Orbital size and spin–orbit energy from two forbidden lines of an oxygen afterglow

1. The problem and its data

A discharge in an oxygen-bearing process gas is switched off, and the afterglow is recorded in two lines that start from one atomic level: the green line ¹S₀ → ¹D₂ and the ultraviolet line ¹S₀ → ³P₁. From the decay of the glow and the ratio of the photon counts we are to infer two parameters, each with its error: the mean square radius ρ = ⟨r²⟩ of the valence orbital and its spin–orbit energy ζ.

The emitter is a model atom with the 2p⁴ configuration of neutral oxygen (O I): four electrons in a shell of six places, all with one radial function. In a level symbol the letter S, P or D means total orbital angular momentum L = 0, 1 or 2, the superscript is 2S + 1 for total spin S, and the subscript is the total angular momentum J. The terms lie in the ascending order ³P, ¹D, ¹S. We use SI units and count angular momenta in units of ħ.

The results hold under these premises:

• The electrons are nonrelativistic apart from a spin–orbit term with ζ > 0, their spin g-factor is 2, and no other configuration mixes in.
• The atom emits single photons into free space, in first-order perturbation theory, with the field expanded to first order in atomic size over wavelength.
• The gas is transparent, and nothing refills the upper level after switch-off.
• Atoms leave that level by radiation or by collisions that emit no light and occur at a rate proportional to the pressure p.

The model's vacuum wavelengths are λ_g = 557.7 nm for the green line and an assumed λ_u = 300 nm for the ultraviolet line, with ω = 2πc/λ. All readings below are made for the exercise, so the inferred values belong to the model and are not data on real oxygen.

The glow decays as exp(−Γt), with these rates:

p = 200 Pa: Γ = 1.61 s⁻¹
p = 400 Pa: Γ = 1.84 s⁻¹
p = 600 Pa: Γ = 2.15 s⁻¹
p = 800 Pa: Γ = 2.36 s⁻¹

Each rate has the error σ = 0.03 s⁻¹. In a common time window, and from the same volume, the detector records N_g = 52000 green and N_u = 1240 ultraviolet photons, with Poisson statistics and no background. Its ultraviolet efficiency divided by its green efficiency is η = 0.40, with error σ_η = 0.02. Errors are independent standard deviations; pressures and wavelengths are taken as error-free.

2. Magnetic dipole and electric quadrupole rates

In a quantisation volume V, a mode of direction n and polarisation ε has the vacuum field amplitude √(ħω/(2ε₀V)). There are Vω²dΩ/(8π³ħc³) modes per unit energy and polarisation in the solid angle dΩ. Fermi's golden rule then gives the rate into one final atomic state:

A = [ω³/(8π²ε₀ħc³)] ∫dΩ Σ_ε |D|².   (1)

Here D is the matrix element of the atom–field coupling divided by the electric field amplitude. All levels of one configuration have the same parity, so the electric dipole part of D vanishes; this is the meaning of "forbidden". The next order couples the magnetic moment to the magnetic field (M1) and the quadrupole moment to the electric field gradient (E2):

M1: |D| = |μ·(n × ε)|/c, with μ = −μ_B(L + 2S),
E2: |D| = (eω/(2c)) |n·T·ε|, with T_ij = Σ(r_i r_j − δ_ij r²/3).

The sum runs over the electrons, μ_B is the Bohr magneton, and μ and T in D stand for matrix elements. Removing the trace from T changes nothing, because n·ε = 0.

From an upper level with J = 0, the vector μ reaches J′ = 1 and the second-rank tensor T reaches J′ = 2. The ultraviolet line is therefore M1 and the green line E2. A third line, ¹S₀ → ³P₂, is also E2, and ³P₀ is not reached.

Take the final sublevel with projection zero on the z axis. The element of μ then points along z. The element of T is axially symmetric, with diagonal (−Q/3, −Q/3, 2Q/3), where Q is the element of the operator Q̂ = Σ(3z² − r²)/2. Hence n·T·ε = Q n_z ε_z. With β the angle between n and z, the polarisation sums are |μ_z|² sin²β and |Q|² cos²β sin²β, and the angular factors integrate to 8π/3 and 8π/15.

By rotational invariance, every spherical component of an operator carries the same angular factor. Insert these factors in (1), use μ₀ε₀c² = 1, sum over final sublevels and average over the 2J + 1 upper ones:

A(M1) = μ₀ω³ S_M1/[3πħc³(2J + 1)],   (2)

A(E2) = e²ω⁵ S_E2/[60πε₀ħc⁵(2J + 1)].   (3)

The line strengths are S_M1 = |⟨J′‖μ‖J⟩|² and S_E2 = |⟨J′‖Σr²C₂‖J⟩|², where C₂ = √(4π/5) Y₂ is a rescaled spherical harmonic. The reduced elements are normalised so that each strength is the sum of squared matrix elements over all components and all sublevels of both levels. For J = 0 this gives S_M1 = 3|μ_z|² and S_E2 = 5|Q|².

3. From the parameters to the rates

Four electrons in a p shell can be treated as two holes. For holes, L and S keep their form, while the quadrupole and spin–orbit operators change sign. In the Condon–Shortley phase convention, two unit angular momenta with projections m, m′ couple to a total of 0, 1 or 2, with projection zero, as

|0⟩ = (|1,−1⟩ − |0,0⟩ + |−1,1⟩)/√3,
|1⟩ = (|1,−1⟩ − |−1,1⟩)/√2,   (4)
|2⟩ = (|1,−1⟩ + 2|0,0⟩ + |−1,1⟩)/√6.

If m and m′ are the orbital projections of the holes, |0⟩ and |2⟩ times a spin singlet are ¹S₀ and ¹D₂. If they are the total projections M_L and M_S, the three states are ³P₀, ³P₁ and ³P₂. In ³P the holes occupy the orbitals ±1 and 0 for M_L = ±1, and the orbitals 1 and −1 for M_L = 0.

For one p electron, the mean of (3z² − r²)/2 is 2ρ/5 when m = 0 and −ρ/5 when m = ±1. Adding the two holes with reversed sign gives

Q̂|¹S₀⟩ = (2√2/5)ρ|¹D₂⟩,  Q̂|³P₀⟩ = −(√2/5)ρ|³P₂⟩.   (5)

The operator μ_z multiplies each component by −μ_B(M_L + 2M_S), so

μ_z|¹S₀⟩ = 0,  μ_z|³P₀⟩ = √(2/3) μ_B|³P₁⟩.   (6)

The ultraviolet line thus needs an admixture of ³P₀ in the upper level. It comes from the spin–orbit energy of the holes,

H = −ζ(l₁·s₁ + l₂·s₂) = −(ζ/2)[L·S + (l₁ − l₂)·(s₁ − s₂)].

The L·S part shifts ³P₀, ³P₁ and ³P₂ by ζ, ζ/2 and −ζ/2. The other part couples singlet and triplet at equal J. Its product of z components turns ¹S₀ and ¹D₂ into the triplet state with M_L = M_S = 0, with amplitudes 2√(2/3) and 2/√3; the transverse products change M_S. Dividing by the coefficients of |0,0⟩ in (4) and multiplying by −ζ/2 gives the couplings √2 ζ for J = 0 and −ζ/√2 for J = 2.

The levels keep their names but become mixtures:

¹S₀ level: cos θ |¹S₀⟩ + sin θ |³P₀⟩,
¹D₂ level: cos φ |¹D₂⟩ − sin φ |³P₂⟩,
³P₂ level: sin φ |¹D₂⟩ + cos φ |³P₂⟩.

The ³P₁ level has no partner of equal J and stays pure. Measured from the unshifted ³P term, it lies at ζ/2, the upper level lies at ħω_u + ζ/2, and the ¹D₂ level lies ħω_g below that. The triplet row of each 2 × 2 eigenvalue equation gives

tan θ = √2 ζ/(ħω_u − ζ/2),  tan φ = (ζ/√2)/(ħω_u − ħω_g + ζ).   (7)

By (5) and (6), the strengths are S_M1 = 2μ_B² sin²θ for the ultraviolet line and S_E2 = (8/5)ρ²f_g² for the green line, where f_g = cos θ cos φ + ½ sin θ sin φ. Equations (2) and (3) become

A_u = K_u sin²θ,  K_u = 2μ₀μ_B²ω_u³/(3πħc³),   (8)

A_g = K_g ρ²f_g²,  K_g = 2e²ω_g⁵/(75πε₀ħc⁵).   (9)

With a₀ the Bohr radius, K_u = 2000 s⁻¹ and K_g a₀⁴ = 0.332 s⁻¹.

The third line has f_t = cos θ sin φ − ½ sin θ cos φ in place of f_g. The ³P₂ level lies at −ζ/2 − (ζ/√2) tan φ, so the photon energy and relative rate of this line are

ħω_t = ħω_u + ζ + (ζ/√2) tan φ,  w = A_t/A_g = (ω_t/ω_g)⁵(f_t/f_g)².   (10)

4. From the data to the parameters

First remove the collisions. The premises give Γ = Γ₀ + κp, with Γ₀ = A_g + A_u + A_t. Let p̄ be the mean pressure and W = Σ(p_i − p̄)². The least-squares line has

κ = Σ(p_i − p̄)Γ_i/W,  Γ₀ = Σc_iΓ_i,  c_i = 1/4 − p̄(p_i − p̄)/W.   (11)

The data give κ = 0.00128 s⁻¹ Pa⁻¹ and Γ₀ = 1.35 s⁻¹. The squared residuals, divided by σ², add up to χ² = 1.9 for two degrees of freedom.

Next divide Γ₀ among the lines. They share one upper population, and a J = 0 level radiates isotropically, so population and solid angle cancel in the ratio

R = A_u/A_g = N_u/(ηN_g) = 0.0596.

It follows that

A_g = Γ₀/(1 + R + w),  A_u = R A_g.   (12)

Finally, invert (9), (8) and the first relation in (7):

ρ = √(A_g/K_g)/f_g,  sin θ = √(A_u/K_u),  ζ = ħω_u tan θ/(√2 + ½ tan θ).   (13)

The rate A_u does not fix the sign of θ; the premise ζ > 0 selects the positive root.

Because w and f_g depend on ζ, begin with w = 0 and f_g = 1. This first pass gives

A_g = 1.27 s⁻¹,  A_u = 0.0760 s⁻¹,
ρ = 1.96 a₀²,  sin θ = 0.00617,  ζ = 18.0 meV.

With this ζ, equations (7) and (10) give tan φ = 0.00660, w = 2.8 × 10⁻⁴ and 1 − f_g = 2.0 × 10⁻⁵. A second pass with these values lowers ρ by the fraction 1.1 × 10⁻⁴ and ζ by the fraction 1.3 × 10⁻⁴. Both changes are less than a fiftieth of the errors found next, so we propagate errors through the first-pass formulas.

5. How the errors carry through

The intercept in (11) is a linear combination of independent readings. Its variance is therefore σ²Σc_i² = σ²(1/4 + p̄²/W), where the second term is the cost of extrapolating to zero pressure. Its error is 0.037 s⁻¹, a relative error s_Γ = 2.7 %.

From here on we work to first order in the errors. A Poisson count N has relative variance 1/N, and independent relative variances add in a quotient. The relative error s_R of R obeys

s_R² = 1/N_u + 1/N_g + (σ_η/η)²,

which gives s_R = 5.8 %.

Define the ultraviolet share b = R/(1 + R) = 0.0563. By (12), ln A_g = ln Γ₀ − ln(1 + R), and ln A_u exceeds this by ln R. Differentiate, and let the square roots in (13) halve each relative change:

δρ/ρ = ½[δΓ₀/Γ₀ − b δR/R],   (14)

δζ/ζ = (γ/2)[δΓ₀/Γ₀ + (1 − b) δR/R].   (15)

The factor γ comes from the last relation in (13):

γ = d ln ζ/d ln sin θ = (1 + tan²θ)/[1 + tan θ/(2√2)] = 0.9979.

The errors of Γ₀ and R are independent, so their cross terms vanish when (14) and (15) are squared or multiplied and then averaged:

σ_ρ/ρ = ½√(s_Γ² + b²s_R²) = 1.4 %,

σ_ζ/ζ = (γ/2)√(s_Γ² + (1 − b)²s_R²) = 3.0 %,

cov(ρ, ζ)/(ρζ) = (γ/4)[s_Γ² − b(1 − b)s_R²].

The inferred parameters of the model are

ρ = (1.96 ± 0.03) a₀² = (0.548 ± 0.008) Å²,

ζ = (18.0 ± 0.5) meV.

Their correlation coefficient is 0.34. An error in Γ₀ moves both parameters the same way, while an error in R moves them in opposite ways. The positive coefficient shows that the first effect is the larger one for these data.

6. Which measurement to improve

The intercept supplies 99 % of the variance of ρ, because the error of R enters (14) multiplied by b. A more precise radius therefore calls for a more precise intercept. For ζ, the ratio R supplies 80 % of the variance. Unlimited photon counts would reduce the error of ζ to 2.7 %. Keeping the present counts and calibrating η to an assumed 1 % would do better, reducing it to 2.0 %.

The relative errors of ζ and ρ are plotted against the calibration error σ_η/η, with R and s_Γ = 2.7 % held fixed. The error of ρ stays close to the intercept's contribution, s_Γ/2 = 1.4 %, while that of ζ falls as the calibration improves and levels off at 1.9 % for the present counts. Only with both a better calibration and more photons does the error of ζ approach that of ρ.

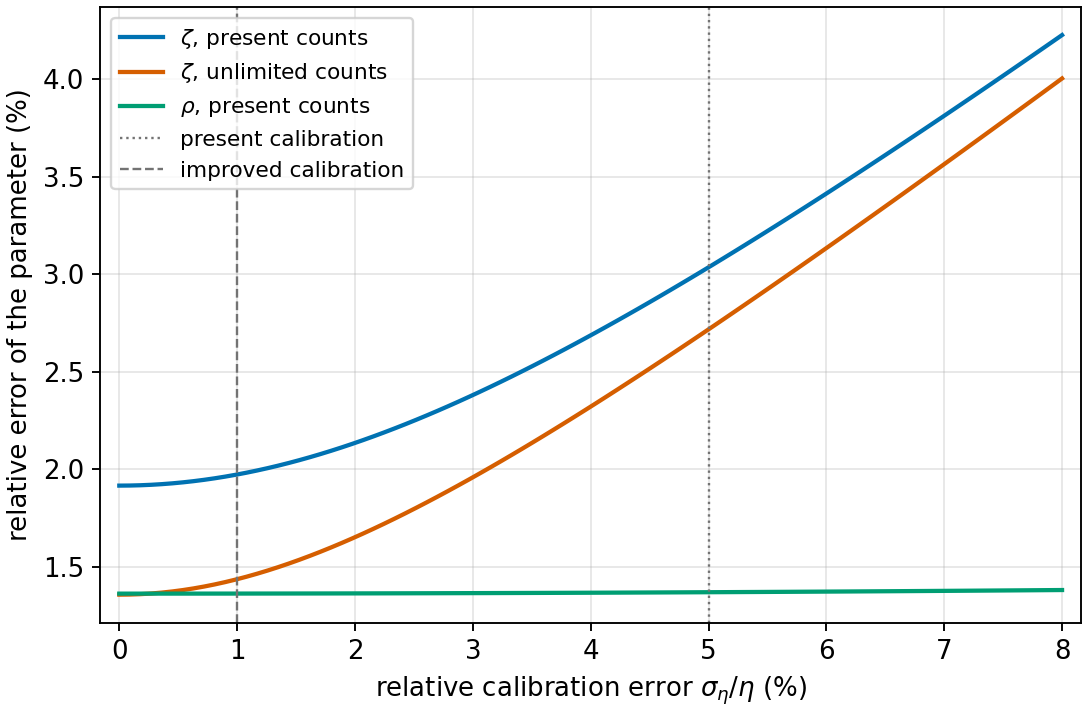

To test the premise on losses, add an assumed pressure-independent loss Γ_x = 0.10 s⁻¹ to the model. The fit cannot reveal it, since a constant is absorbed in the intercept and leaves χ² unchanged. The radiative rate is then Γ₀ − Γ_x, and the first-pass values of ρ and sin θ are both too large by the factor

√(Γ₀/(Γ₀ − Γ_x)) = 1.039.

For ρ this bias is 2.8 times the quoted error.

The position of the third line, combined with the count ratio, gives a value of ρ that is free of this bias. By (10), the inferred ζ predicts the interval ħω_t − ħω_u = 18.1 meV and the wavelength 298.7 nm. This interval rises monotonically with ζ, so a reading of it fixes ζ without any decay rate. Equations (7) and (8) then give A_u, the count ratio gives A_g = A_u/R, and (9) gives ρ. With the interval taken as error-free, the relative error of this ρ is s_R/2 = 2.9 %.